Appendix A. EMF of concentration cells with transference

A.1 Conventions

A single salt MX of z:z type is dissolved in one solvent. Its ionic constituents are M^z+ and X^z−, where z is a positive integer, and electroneutrality gives both the same concentration c. Temperature T and pressure are uniform. Solution 1 stands on the left, solution 2 on the right, and the concentration varies along the coordinate y between them.

The EMF is the potential of the right terminal minus that of the left terminal at zero current, both terminals being of the same metal. The symbol φ denotes the potential in the solution and ψ that in an electrode. R is the gas constant and F the Faraday constant.

The chemical potentials are μᵢ = μᵢ° + RT ln aᵢ, with aᵢ = γᵢc/c° and c° = 1 mol/L. The mean activity is a± = (a₊a₋)^(1/2), so that

μ₊ + μ₋ = constant + 2RT ln a±.   (A1)

The transport numbers t₊ and t₋ are the fractions of the current carried by each ion in a solution of uniform composition, with fluxes taken relative to the solvent. They obey t₊ + t₋ = 1. At fixed temperature and pressure, t₊, t₋ and a± are functions of c.

A.2 Problem 1: the potential gradient at zero current

Find dφ in a region where the concentration varies and no current flows. Assume linear flux laws with Onsager symmetry.

Solution. The driving force on each ion is the gradient of its electrochemical potential. The fluxes are

N₊ = −L₊₊(dμ₊/dy + zF dφ/dy) − L₊₋(dμ₋/dy − zF dφ/dy),
N₋ = −L₊₋(dμ₊/dy + zF dφ/dy) − L₋₋(dμ₋/dy − zF dφ/dy).

The same coefficient L₊₋ stands in both lines by Onsager symmetry. The current density is zF(N₊ − N₋).

In a uniform solution the gradients of μ₊ and μ₋ vanish. The current is then proportional to S = L₊₊ − 2L₊₋ + L₋₋, which is positive because the matrix of coefficients is positive definite. The shares of the two ions are

t₊ = (L₊₊ − L₊₋)/S,   t₋ = (L₋₋ − L₊₋)/S.

In the non-uniform region, zero current means N₊ = N₋. Collecting terms gives

zF S dφ = −(L₊₊ − L₊₋) dμ₊ + (L₋₋ − L₊₋) dμ₋.

Division by S turns the coefficients into transport numbers:

F dφ = −(1/z)(t₊ dμ₊ − t₋ dμ₋).   (A2)

A.3 Problem 2: the cell with cation-reversible electrodes

Two electrodes of the metal M dip into solutions 1 and 2, which meet at a junction:

M | MX (c₁) | MX (c₂) | M.

Find its EMF, E_t.

Solution. Each electrode is in equilibrium with its solution through M^z+ + z e⁻ ⇌ M. Equality of the electrochemical potentials reads

μ₊ + zFφ + z(μₑ − Fψ) = μ_M,

where μₑ and μ_M are the chemical potentials of the electrons and of the metal. Both are the same in the two electrodes. Hence

ψ − φ = μ₊/(zF) + constant.   (A3)

The EMF is ψ₂ − ψ₁. It consists of the difference of the two electrode terms (A3) and the junction potential φ₂ − φ₁, which is the integral of (A2). For a small step in concentration,

zF dE_t = dμ₊ − t₊ dμ₊ + t₋ dμ₋ = t₋(dμ₊ + dμ₋),

because 1 − t₊ = t₋. With (A1) and integration from solution 1 to solution 2,

E_t = (2RT/zF) ∫₁² t₋ d ln a±.   (A4)

The single-ion quantities μ₊ and μ₋ have combined into the chemical potential of the neutral salt. Since t₋ and a± depend on c alone, the integral is fixed by the end concentrations. The shape of the concentration profile in the junction does not enter.

A.4 Problem 3: removing the junction, and the transport number

Let Q be an electrode reversible to the anion, with the potential

ψ_Q − φ = −μ₋/(zF) + constant.   (A5)

Two cells without a liquid junction are connected back to back through their Q electrodes:

M | MX (c₁) | Q — Q | MX (c₂) | M.

Find the EMF E of this combination and relate it to E_t. Then exchange the roles of the two kinds of electrode.

Solution. Within each solution φ is uniform and cancels between the two electrodes. Subtracting (A5) from (A3) gives ψ_M − ψ_Q = (μ₊ + μ₋)/(zF) + constant. The EMF is the value of this difference in solution 2 minus its value in solution 1:

E = (2RT/zF) ln(a±,₂/a±,₁).   (A6)

Now hold c₁ fixed and vary c₂. From (A4), dE_t = (2RT/zF) t₋ d ln a±, and from (A6), dE = (2RT/zF) d ln a±. Where dE is not zero,

t₋(c₂) = dE_t/dE   (electrodes reversible to the cation).   (A7)

For the cell Q | MX (c₁) | MX (c₂) | Q, the electrode term is (A5). The same addition gives

zF dE_t = −dμ₋ − t₊ dμ₊ + t₋ dμ₋ = −t₊(dμ₊ + dμ₋),

so that

E_t = −(2RT/zF) ∫₁² t₊ d ln a± = (2RT/zF) ∫₂¹ t₊ d ln a±.   (A8)

The corresponding combination without transference, now with Q as both outer terminals, has the EMF −(2RT/zF) ln(a±,₂/a±,₁). The ratio of the differentials is therefore t₊. For a 1:1 salt, z = 1 and the prefactor in (A8) is 2RT/F.

The rule for both cases is that the measured transport number belongs to the ion to which the electrodes of the transference cell are not reversible.

A.5 Problem 4: the ideal junction part

Let the solutions be ideal, aᵢ = c/c°, and let the transport numbers be constant. Find the junction potential and its share in E_t. Evaluate both for z = 2 at 298.15 K, with c₁ = 0.01 mol/L, c₂ = 0.1 mol/L and an assumed t₋ = 0.6.

Solution. For ideal solutions dμ₊ = dμ₋ = RT d ln c, and (A2) becomes dφ = −(t₊ − t₋)(RT/zF) d ln c. Integration gives

φ₂ − φ₁ = (t₊ − t₋)(RT/zF) ln(c₁/c₂).   (A9)

The difference of the electrode terms is (RT/zF) ln(c₂/c₁). The sum of the two parts is

E_t = (RT/zF)(1 − t₊ + t₋) ln(c₂/c₁) = (2t₋RT/zF) ln(c₂/c₁),

which agrees with (A4) for constant t₋ and a± = c/c°.

For the stated model, the electrode part is 29.6 mV and the junction part is 5.92 mV. Together they give E_t = 35.5 mV. The junction part is positive because t₋ exceeds t₊ and c₂ exceeds c₁. The anion tends to run ahead of the cation into the dilute solution, and the field that holds it back leaves the concentrated side at the higher potential.

A.6 Problem 5: a transport number that varies with concentration

Put x = (c/c°)^(1/2) and take the model functions

t₋ = τ + kx,   ln γ± = −Ax/(1 + Bx),

with positive constants τ, k, A and B. Integrate (A4) in closed form, and find a condition under which E rises steadily with c₂.

Solution. The logarithm of the mean activity is

G(x) = ln a± = 2 ln x − Ax/(1 + Bx),

and its derivative is G′(x) = 2/x − A/(1 + Bx)².

The integral of t₋ d ln a± has two parts. The constant τ contributes τG. The term kx contributes k times the integral of

xG′(x) = 2 − Ax/(1 + Bx)².

The derivative of ln(1 + Bx) + 1/(1 + Bx) is B²x/(1 + Bx)². An antiderivative of xG′ is therefore

H(x) = 2x − (A/B²)[ln(1 + Bx) + 1/(1 + Bx)].

The EMF with transference is

E_t = (2RT/zF){τ[G(x₂) − G(x₁)] + k[H(x₂) − H(x₁)]},   (A10)

and the EMF without transference is E = (2RT/zF)[G(x₂) − G(x₁)].

For the condition, note that (1 + Bx)² − 4Bx = (1 − Bx)² ≥ 0. Hence x/(1 + Bx)² ≤ 1/(4B), and xG′(x) ≥ 2 − A/(4B). If A < 8B, then G′ is positive at every x > 0 and E rises steadily with c₂.

Under this condition the quotient of two finite increments,

ΔE_t/ΔE = ∫ t₋G′ dx / ∫ G′ dx,   (A11)

is an average of t₋ with positive weights. It lies between the values of t₋ at the two ends of the increment.

A.7 Problem 6: zinc electrodes in ZnSO₄ solutions

Consider the cell

Zn | ZnSO₄ (c₁) | ZnSO₄ (c₂) | Zn

at 298.15 K with c₁ = 0.01 mol/L. The dissolved salt is represented by the model functions of Problem 5 with assumed parameters τ = 0.6, k = 0.1, A = 4.5 and B = 1.2. The numbers below are results of this model.

(a) Find E and E_t for c₂ = 0.02, 0.05 and 0.1 mol/L.
(b) Recover the transport number of sulfate from these EMFs.
(c) Split E_t for the largest c₂ into an electrode part and a junction part.
(d) Find how much salt the right-hand solution loses when the cell delivers current.

Solution. (a) Zinc electrodes are reversible to the cation Zn²⁺, and z = 2. Equations (A4) and (A6) become

E_t = (RT/F) ∫₁² t₋ d ln a±,   E = (RT/F) ln(a±,₂/a±,₁),

where t₋ belongs to SO₄²⁻. The parameters satisfy A < 8B, so (A11) may be used. Equation (A10) gives the following table. Each increment quotient is taken from the row above; for the first row it is taken from c₂ = c₁, where both EMFs vanish.

c₂ (mol/L) | E (mV) | E_t (mV) | ΔE_t/ΔE | t₋(c₂)
0.02 | 14.2 | 8.66 | 0.6119 | 0.6141
0.05 | 31.3 | 19.2 | 0.6179 | 0.6224
0.1 | 43.0 | 26.6 | 0.6267 | 0.6316

Both EMFs are positive, so the electrode in the more concentrated solution is the positive terminal.

(b) At the left-hand concentration t₋ = 0.6100. Each quotient in the fourth column lies between the values of t₋ at the two ends of its increment, as (A11) requires. As the increment shrinks, the quotient tends to t₋(c₂), which is (A7). The cation transport number follows as t₊ = 1 − t₋ and equals 0.3684 at c₂ = 0.1 mol/L.

The activities are needed for this step. If E were replaced by its ideal value (RT/F) ln(c₂/c₁), the last cell would give E_t/E = 0.4492. This is lower than t₋ at either end of the cell.

The EMF is plotted against c₂ with and without transference, together with the ideal value of E, for c₁ = 0.01 mol/L, 298.15 K and the model parameters τ = 0.6, k = 0.1, A = 4.5 and B = 1.2. The ideal curve lies above E, and the gap widens with c₂ until the two values are 59.2 mV and 43.0 mV at c₂ = 0.1 mol/L. The curve of E_t is the lowest of the three.

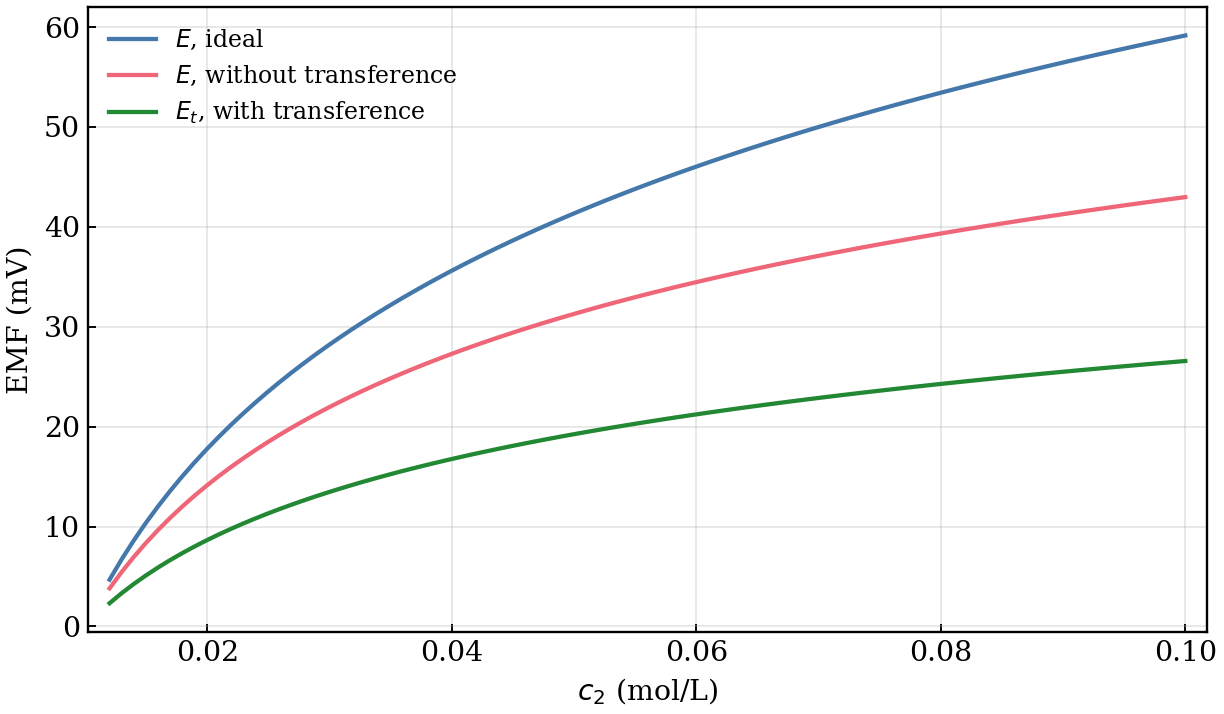

(c) The split requires a convention for single-ion activities, because (A2) and (A3) contain μ₊ and μ₋ separately. Take γ₊ = γ₋ = γ±. The electrode part is then (RT/2F) ln(a±,₂/a±,₁) = E/2, and the junction part is

φ₂ − φ₁ = E_t − E/2 = (RT/2F) ∫₁² (t₋ − t₊) d ln a±.

For c₂ = 0.1 mol/L the electrode part is 21.5 mV and the junction part is 5.08 mV. Another convention would shift potential from one part to the other and leave E_t unchanged, since (A4) contains a± alone.

(d) When the cell delivers current, electrons enter the right-hand electrode from the outer circuit and Zn²⁺ is deposited there. Draw a plane through the uniform part of the right-hand solution, where ions cross by migration alone. For each mole of zinc deposited, a charge 2F passes. Across the plane, t₊ moles of Zn²⁺ enter the region next to the electrode and t₋ moles of SO₄²⁻ leave it. The balance for Zn²⁺ is t₊ − 1 = −t₋, equal to that for SO₄²⁻.

The region therefore loses t₋(c₂) moles of ZnSO₄, which is 0.6316 mol for c₂ = 0.1 mol/L. On the left, one mole of zinc dissolves, and the same balance gives a gain of t₋(c₁) = 0.6100 mol. The difference, 0.0216 mol, collects in the junction region. The cell thus carries salt from the concentrated to the dilute side, and the sulfate transport number that weights the EMF in (A4) also sets the amount carried.